## Appendix: Pitch limit on the height of tapered silicon fins

**Model.** Long, symmetric silicon fins repeat with pitch $P$. A non-eroding mask fixes their top width $W<P$. Depth $z$ is measured downward from the fin tops, and the sidewall angle $b$ from the horizontal, with $0<b<\pi/2$. All widths refer to the silicon surface.

The smallest model of a trench has two variables: the depth $H$ of its flat floor, equal to the fin height, and the floor width $g$. The floor descends at constant speed $v$. An inhibitor layer advances over it from each side at constant lateral speed $u$, and covered silicon stops etching:

$$\frac{dH}{dt}=v,\qquad \frac{dg}{dt}=-2u,\qquad H(0)=0,\quad g(0)=P-W.$$

**Solution.** Integration gives $H=vt$ and $g=P-W-2ut$. A point at distance $x$ from the mask edge is covered at time $x/u$ and stays at depth $vx/u$. Each sidewall is therefore a plane with $\tan b=v/u$. Eliminating $t$ gives the floor width and the fin base width $W_b=P-g$:

$$g=P-W-\frac{2H}{\tan b},\qquad W_b=W+\frac{2H}{\tan b}. \tag{1}$$

The floor vanishes at time $t_c=(P-W)/(2u)$, when the height is

$$H_{\max}=\frac{P-W}{2}\tan b. \tag{2}$$

The trench is then a fully covered V-groove, and etching stops. Equation (1) holds for $H\le H_{\max}$. The speeds enter (2) through their ratio, so doubling both halves $t_c$ and leaves $H_{\max}$ unchanged.

**Numbers.** Take $P$ = 30 nm and $b$ = 88°, with assumed model values $W$ = 8 nm and $v$ = 2 nm/s. Then $u$ = 0.0698 nm/s, and the floor closes after 157 s at $H_{\max}$ = 315 nm. The table varies the angle at fixed $P$ and $W$, with widths evaluated at $H$ = 100 nm.

| $b$ | $H_{\max}$ (nm) | $W_b$ (nm) | $g$ (nm) |
|---|---|---|---|
| 86° | 157 | 22.0 | 8.0 |
| 88° | 315 | 15.0 | 15.0 |
| 89° | 630 | 11.5 | 18.5 |

An open floor at this height requires $b>\arctan[2H/(P-W)]$, or $b$ above 83.7°.

**Comparison with the general statement.** For any symmetric profile with local angle $0<b(z)<\pi/2$, each wall moves inward by $\cot b(z)\,dz$ over a depth $dz$. Whatever the etch kinetics,

$$W_b(H)=W+2\int_0^H\cot b(z)\,dz,$$

and the floor vanishes when $W_b=P$:

$$\int_0^{H_{\max}}\cot b(z)\,dz=\frac{P-W}{2}. \tag{3}$$

For constant $b$ these expressions reduce to (1) and (2), so the two-variable model reproduces the general result for straight walls exactly. Because the cotangent decreases with angle, a profile with $b_1\le b(z)\le b_2$ closes between the heights that (2) gives for $b_1$ and $b_2$. For example, a wall at 88° down to 100 nm and at 86° below that depth closes, by (3), at 207 nm, between the first two heights in the table.

**Etching beyond closure.** Now release the fixed top width and let both planar walls of the V-groove recede by $\delta$ along their normals. The apex descends by $\delta/\cos b$, while the top narrows to $W'=W-2\delta/\sin b$. For $W'\ge0$ the new height is

$$H_{\max}+\frac{\delta}{\cos b}=\frac{P-W'}{2}\tan b,$$

which is (2) with the new top width. At fixed pitch and angle, further height thus costs top width, and the fin becomes a sharp ridge at height $(P/2)\tan b$, here 430 nm.

How tall can a fin be at a given sidewall angle? For $P$ = 30 nm, the plot shows the closure height (2) at $W$ = 8 nm, which passes the marked $H$ = 100 nm at $b$ = 83.7°, and the ridge height reached by giving up the whole top width. Both rise steeply as the wall approaches vertical, but etching beyond closure gains at most a factor $P/(P-W)$ = 1.36 at any angle, whereas steepening the wall from 88° to 89° gains a factor 2.0.

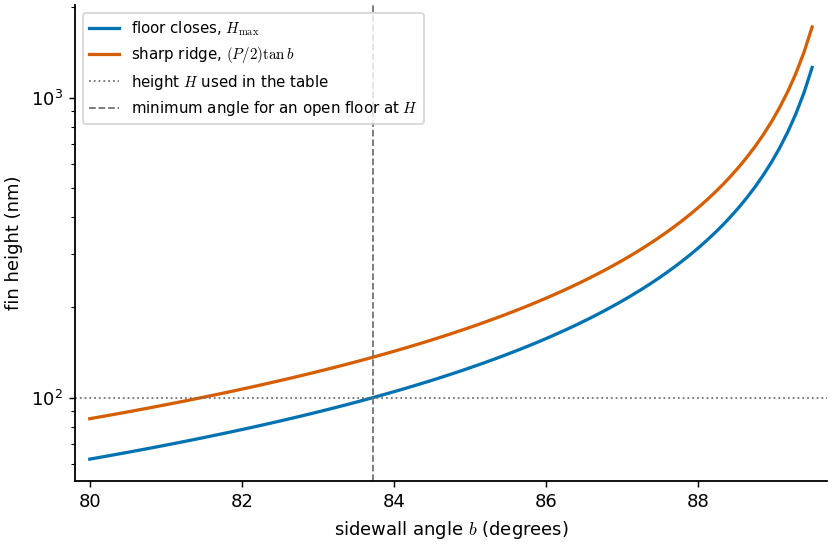

